Dear colleague,

When you read the temperature of a growing layer from its absorption edge, the layer's own growth shifts the reading. For an exponential (Urbach) absorption tail, the shift follows in closed form from the definition of the edge. Below I derive it, turn it into a temperature error, and apply it to your GaN layers on sapphire.

PREMISES AND CONVENTIONS

Light of photon energy E crosses a layer of thickness d once, at normal incidence. The layer has one temperature T and one absorption coefficient a(E) throughout its depth. The substrate is taken as non-absorbing, and multiple reflections are left out. S denotes the transmitted intensity divided by the intensity that would be transmitted if the layer did not absorb.

Below the gap E_g the absorption coefficient is

a(E) = a_g exp[(E − E_g)/E₀],   E ≤ E_g.   (1)

Here a_g is the absorption coefficient at the gap and E₀ > 0 is the tail width, an energy. Above the gap, a(E) is at least a_g. The gap falls as temperature rises, while a_g does not depend on temperature. At first E₀ does not depend on temperature either; I lift that restriction later.

The apparent edge E_a is the photon energy at which the optical depth a(E)d has a chosen fixed value τ > 0. Both thicknesses, d₁ and d₂ > d₁, satisfy a_g d exp(−E_g/E₀) < τ < a_g d at every temperature used below. The instrument's calibration curve, edge energy against temperature, belongs to thickness d₁ and covers every temperature used below.

STEP 1: FROM TRANSMISSION TO EDGE ENERGY

Inside the layer the intensity I obeys dI/dz = −a(E) I. Since a(E) does not depend on z, integrating from 0 to d gives

S = exp[−a(E) d].   (2)

A fixed optical depth τ is therefore the same criterion as a fixed normalised transmission S = exp(−τ).

The condition a_g d > τ places the reading in the tail. At and above the gap, a(E)d is at least a_g d, which exceeds τ, so the criterion cannot be met there. Below the gap, a(E)d rises continuously and strictly with E, from a_g d exp(−E_g/E₀) at E = 0 towards a_g d. Since τ lies between these two values, the criterion is met at one positive photon energy. Inserting (1) gives

a_g d exp[(E_a − E_g)/E₀] = τ.

Divide by a_g d, take the logarithm and multiply by E₀:

E_a(T, d) = E_g(T) − E₀ ln(a_g d/τ).   (3)

The logarithm is positive, so the apparent edge lies below the gap.

STEP 2: THE SHIFT CAUSED BY THICKNESS

Keep the true temperature T fixed and write (3) for both thicknesses. In the difference, E_g(T) cancels:

E_a(T, d₁) − E_a(T, d₂) = E₀ [ln(a_g d₂/τ) − ln(a_g d₁/τ)].

The two logarithms combine, and a_g and τ cancel as well:

δE = E_a(T, d₁) − E_a(T, d₂) = E₀ ln(d₂/d₁).   (4)

With this sign convention a positive δE is a lowering of the apparent edge. The shift depends on the ratio of the thicknesses, not on their difference. If your light crosses the layer p times instead of once, d becomes pd in (3), and p cancels in (4).

STEP 3: FROM EDGE SHIFT TO TEMPERATURE ERROR

The instrument receives the edge energy of the thick layer but looks it up on the curve for d₁. The inferred temperature T_inf is therefore defined by

E_a(T_inf, d₁) = E_a(T, d₂).   (5)

Insert (3) on both sides:

E_g(T_inf) − E₀ ln(a_g d₁/τ) = E_g(T) − E₀ ln(a_g d₂/τ).

Moving the logarithm on the left to the right gives

E_g(T_inf) = E_g(T) − E₀ ln(d₂/d₁).   (6)

The instrument thus assigns the layer a smaller gap than it has. Because the gap falls with temperature, T_inf is higher than T.

Now let the gap be linear over the interval concerned, with slope dE_g/dT = −β and β > 0. Then E_g(T_inf) = E_g(T) − β(T_inf − T), and (6) becomes β(T_inf − T) = E₀ ln(d₂/d₁). Hence

ΔT = T_inf − T = E₀ ln(d₂/d₁)/β = E₀ ln(d₂/d₁)/|dE_g/dT|.   (7)

This is the thickness error of the thermometer.

If the gap is a curved but differentiable function of temperature, the mean value theorem applied to (6) gives the same form as (7), with the slope taken at some temperature between T and T_inf. When |dE_g/dT| grows with temperature, that slope is steeper than the one at T. Using the slope at T then overestimates the error.

HOW THE ERROR BUILDS UP DURING GROWTH

Replace d₂ in (7) by the running thickness d and differentiate at constant true temperature:

dT_inf/dd = E₀/(β d).   (8)

The false warming per unit of added thickness falls as 1/d. At a constant growth rate, the reading therefore drifts fastest at the start of the interval and more slowly later, although the layer's temperature has not changed.

WHEN THE TAIL WIDTH ALSO DEPENDS ON TEMPERATURE

Suppose that near the true temperature T the tail width is E₀(T′) = E₀(T) + u(T′ − T), with u ≥ 0, and keep the linear gap. Equation (3) still holds at each temperature, with the width belonging to that temperature. Abbreviate Λ₁ = ln(a_g d₁/τ) and Λ₂ = ln(a_g d₂/τ). Condition (5) now reads

E_g(T) − βΔT − [E₀(T) + uΔT] Λ₁ = E_g(T) − E₀(T) Λ₂.

Cancel E_g(T) and collect the terms in ΔT:

(β + uΛ₁) ΔT = E₀(T) (Λ₂ − Λ₁).

Since Λ₂ − Λ₁ = ln(d₂/d₁),

ΔT = E₀(T) ln(d₂/d₁)/(β + uΛ₁).   (9)

The denominator has a direct meaning. Differentiating (3) with respect to temperature at thickness d₁ gives −β − uΛ₁, so the denominator is the magnitude of the slope of your calibration curve. For u = 0 it equals the slope of the gap, and (9) returns (7). For u > 0 it is larger, because Λ₁ > 0, and the error is smaller than (7) states. If you have a calibration curve measured at d₁, take the slope from that curve: it contains both contributions.

WHAT THIS MEANS FOR CONTROL AND CORRECTION

Return to a constant tail width and a linear gap. Suppose that your controller adjusts the heater so that the apparent edge stays at its initial value while the layer grows from d₁ to d₂. Let T₁ and T₂ be the true temperatures at the start and the end. The controller enforces E_a(T₂, d₂) = E_a(T₁, d₁), which by (3) means

E_g(T₂) = E_g(T₁) + E₀ ln(d₂/d₁).

The gap has grown, so the layer has cooled. With the linear gap,

T₂ = T₁ − E₀ ln(d₂/d₁)/β.   (10)

The display stays constant while the layer cools by the amount in (7).

The remedy uses the thickness d that you track during growth. From (3),

E_a(T, d) + E₀ ln(d/d₁) = E_a(T, d₁).   (11)

Add E₀ ln(d/d₁) to each measured edge energy before looking it up on the calibration curve, and the thickness error vanishes within these premises. If you enter a tail width that is too large by ε, the corrected edge is too high by ε ln(d/d₁). The inferred temperature is then too low by ε ln(d/d₁)/β. The accuracy of the correction thus rests on the tail width at growth temperature.

NUMERICAL ILLUSTRATION: GaN ON SAPPHIRE

Take a layer at a true temperature of 1300 K that grows from d₁ = 2 µm to d₂ = 6 µm. The edge is read at τ = 1, that is, at S = 0.368.

The gap of wurtzite GaN at 300 K is 3.44 eV (compiled value, Wing 2021). I carry it to growth temperature with an assumed constant slope β = 0.7 meV/K, taken to hold up to the inferred temperature. The tail width is assumed to be E₀ = 40 meV, and the absorption coefficient at the gap is assumed to be a_g = 10⁵ cm⁻¹. The results below are therefore those of a model layer, not measured properties of GaN.

The model gap at growth temperature is

E_g = 3.44 eV − β × (1300 K − 300 K) = 2.740 eV.

At the smaller thickness a_g d₁/τ = 20, which exceeds 1, so both readings lie in the tail. Equation (3) gives

E_a(T, d₁) = 2.620 eV,
E_a(T, d₂) = 2.576 eV.

By (4) the apparent edge falls by

δE = 40 meV × ln(3) = 43.9 meV,

and by (7) the inferred temperature is too high by

ΔT = 43.9 meV / (0.7 meV/K) = 62.8 K.

The instrument therefore shows 1363 K for a layer at 1300 K. By (8), the drift is 28.6 K per micrometre at the start and 9.52 K per micrometre at the end.

If the tail width is 40 meV at 1300 K but rises with temperature at an assumed rate u = 0.03 meV/K, the calibration slope has magnitude β + uΛ₁ = 0.790 meV/K. Equation (9) then gives an error of 55.6 K.

Compared with the true temperature, held at 1300 K, the inferred temperature is too high as soon as the layer outgrows d₁, and more so for a constant tail width than for one that rises with temperature. The curves show T + ΔT from (7) and (9) with the running thickness d in place of d₂, for d₁ = 2 µm, β = 0.7 meV/K and E₀(T) = 40 meV; the rising width has u = 0.03 meV/K, with a_g = 10⁵ cm⁻¹ and τ = 1. Both readings climb fastest at the start and more slowly later.

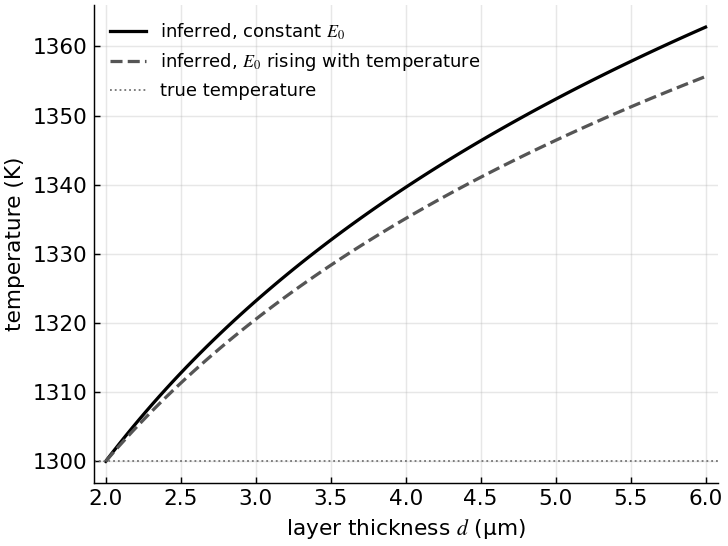

With the constant tail width, a controller that holds the apparent edge at its initial value lets the layer cool from 1300 K to 1237 K. To prevent this, let the controller hold the corrected edge energy E_a + E₀ ln(d/d₁) constant throughout growth, with d the running thickness. By (11) this keeps E_a(T, d₁), and with it the true temperature, constant. The correction reaches 43.9 meV at the final thickness.